\section*{Electric-dipole selection rules and apparent two-electron jumps}

The dipole operator $\mathbf D=-e\sum_i\mathbf r_i$ is a rank-one tensor, odd under inversion. Take a rotation- and inversion-invariant Hamiltonian without nuclear spin, so that levels have definite parity and $J$. A nonzero dipole element then requires a \emph{change of parity}, and the Wigner--Eckart theorem,
\begin{equation}
\langle J'M'|D_q|JM\rangle=(-1)^{J'-M'}
\begin{pmatrix}J'&1&J\\-M'&q&M\end{pmatrix}
\langle J'\|D\|J\rangle ,
\end{equation}
requires
\begin{equation}\label{eq:rigorous}
\Delta J=0,\pm1\quad(\text{not }0\to0),\qquad \Delta M=q=0,\pm1 .
\end{equation}
These rules are rigorous. The following rules rest on further premises.
\begin{itemize}
\item Between single configurations built from one orthonormal orbital set, the one-body operator $\mathbf D$ changes one orbital. Parity and the triangle condition for that electron give $\Delta l=\pm1$.
\item In $LS$ coupling, $\mathbf D$ commutes with $\mathbf S$ and is a vector with respect to $\mathbf L$. Hence $\Delta S=0$ and $\Delta L=0,\pm1$ (not $0\to0$).
\item In $jj$ coupling, the spectators keep their $nlj$ and the triangle condition gives $\Delta j=0,\pm1$ for the jumping electron, excluding $p_{1/2}\to d_{5/2}$.
\end{itemize}

\subsection*{A minimal model of calcium}

Place two electrons outside an inert closed core. Keep the odd configuration $4s4p$ and the two even states $3d^2\,{}^1S_0$ and $4p^2\,{}^1S_0$. With real orbitals, the spatial parts of the singlets are
\begin{equation}
\begin{aligned}
|3d^2\rangle&=\frac1{\sqrt5}\sum_{\mu=1}^{5}d_\mu(1)d_\mu(2),\qquad
|4p^2\rangle=\frac1{\sqrt3}\sum_{k=x,y,z}p_k(1)p_k(2),\\
|{}^1P_1,M=0\rangle&=\frac{s(1)p_z(2)+p_z(1)s(2)}{\sqrt2}.
\end{aligned}
\end{equation}
With the radial integral $\rho=\int_0^\infty R_{4p}R_{4s}\,r^3\,dr$ we have $\langle p_z|z|s\rangle=\rho/\sqrt3$, so
\begin{equation}
\langle4p^2|D_z|{}^1P_1,0\rangle=-\frac{\sqrt2}{3}e\rho,\qquad
\langle3d^2|D_z|{}^1P_1,0\rangle=0 .
\end{equation}
The second element vanishes because the spectator's overlap is zero. Singlet--triplet elements vanish by spin orthogonality. The line strength, the squared element summed over $M$, $M'$ and $q$, has three equal terms for the allowed line and equals $\mathcal S_0=\tfrac{2}{3}\,e^2\rho^2$.

Let electron repulsion couple the even states, separated by $\delta>0$, through an element $V$. In $4s4p$, let the exchange integral be $K$ and the spin--orbit interaction of the $p$ electron be $\zeta\,\mathbf l\cdot\mathbf s$, with $\hbar=1$ and $K,\zeta\ge0$. In the bases $(3d^2,4p^2)$ and $({}^1P_1,{}^3P_1)$, up to additive constants and with the triplet's phase chosen to give the sign shown,
\begin{equation}
H_{\rm even}=\begin{pmatrix}\delta&V\\V&0\end{pmatrix},\qquad
H_{\rm odd}=\begin{pmatrix}K&\zeta/\sqrt2\\ \zeta/\sqrt2&-K-\zeta/2\end{pmatrix}.
\end{equation}
The upper eigenstates are
\begin{equation}
\begin{aligned}
|A\rangle&=\cos\theta\,|3d^2\rangle+\sin\theta\,|4p^2\rangle,&\tan2\theta&=\frac{V}{\delta/2},\\
|a\rangle&=\cos\phi\,|{}^1P_1\rangle+\sin\phi\,|{}^3P_1\rangle,&\tan2\phi&=\frac{\zeta/\sqrt2}{K+\zeta/4},
\end{aligned}
\end{equation}
with $|\theta|,|\phi|<\pi/4$. Calling their orthogonal partners $|B\rangle$ and $|b\rangle$, we obtain four lines that share $\mathcal S_0$:
\begin{equation}
\begin{pmatrix}\mathcal S_{Aa}&\mathcal S_{Ab}\\ \mathcal S_{Ba}&\mathcal S_{Bb}\end{pmatrix}
=\mathcal S_0
\begin{pmatrix}\sin^2\theta\cos^2\phi&\sin^2\theta\sin^2\phi\\ \cos^2\theta\cos^2\phi&\cos^2\theta\sin^2\phi\end{pmatrix}.
\end{equation}

Assume the model parameters $\delta=0.8$~eV, $V=0.3$~eV, $K=0.5$~eV, $\zeta=0.015$~eV and $\rho=4\,a_0$, with $a_0$ the Bohr radius. Then $\sin^2\theta=0.100$ and $\sin^2\phi=1.11 \times 10^{-4}$. In units of $e^2a_0^2$, the model gives
\begin{equation}
\begin{aligned}
\mathcal S_{Aa}&=1.07,&\mathcal S_{Ab}&=1.18 \times 10^{-4},\\
\mathcal S_{Ba}&=9.60,&\mathcal S_{Bb}&=0.00106.
\end{aligned}
\end{equation}

\subsection*{Comparison with the general rules}

Labelled by dominant components, line $Aa$ is $4s4p\,{}^1P_1$--$3d^2\,{}^1S_0$, an apparent two-electron jump. Its amplitude comes from the one-electron jump $4s\to4p$ into the admixed $4p^2$ state and vanishes at $V=0$.

Lines $Ab$ and $Bb$ nominally violate $\Delta S=0$ and vanish in the $LS$ limit $\zeta=0$. At $K=0$, $\zeta>0$, the levels $a$ and $b$ become the $jj$ states $(4s_{1/2}4p_{3/2})_1$ and $(4s_{1/2}4p_{1/2})_1$. Then $\sin^2\phi=1/3$ and each line to $a$ is twice as strong as the corresponding line to $b$. The spin rule is lost, while the jumps $s_{1/2}\to p_{1/2},p_{3/2}$ obey the $j$ rule.

The lines to $b$ fade as $(\zeta/K)^2$ for $K\gg\zeta$, so the spin rule emerges gradually from the $jj$ ratio of two to one at small $K$. The figure follows all four strengths as $K$ varies at fixed $\zeta=0.015$~eV, $\delta=0.8$~eV, $V=0.3$~eV and $\rho=4\,a_0$. The model value $K=0.5$~eV lies well on the $LS$ side, and at every $K$ each line to $A$ has the fraction $\tan^2\theta=0.111$ of the strength of the corresponding line to $B$.

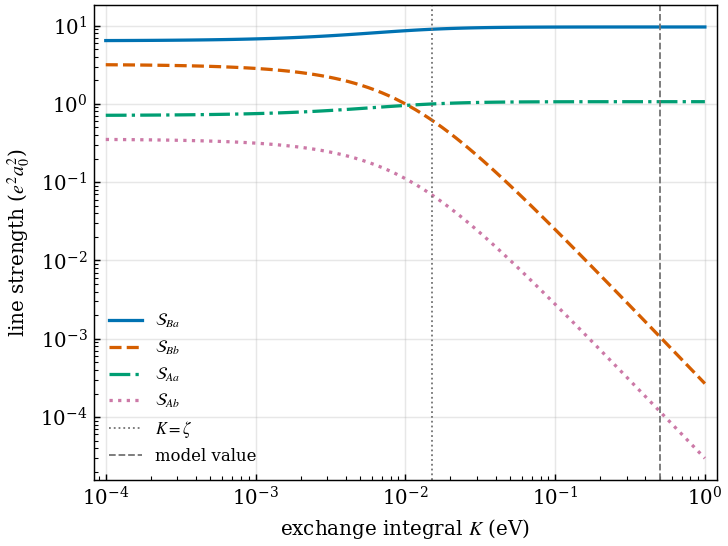

The rigorous rules survive for all parameter values. Mixing stays within each parity, so $A$--$B$ and $a$--$b$ remain forbidden. The Hamiltonian commutes with $\mathbf J$ and cannot admix ${}^1P_1$ into ${}^3P_0$ or ${}^3P_2$. Their lines to $A$ and $B$, with $0\to0$ and $|\Delta J|=2$, therefore have zero strength, as Eq.~\eqref{eq:rigorous} demands.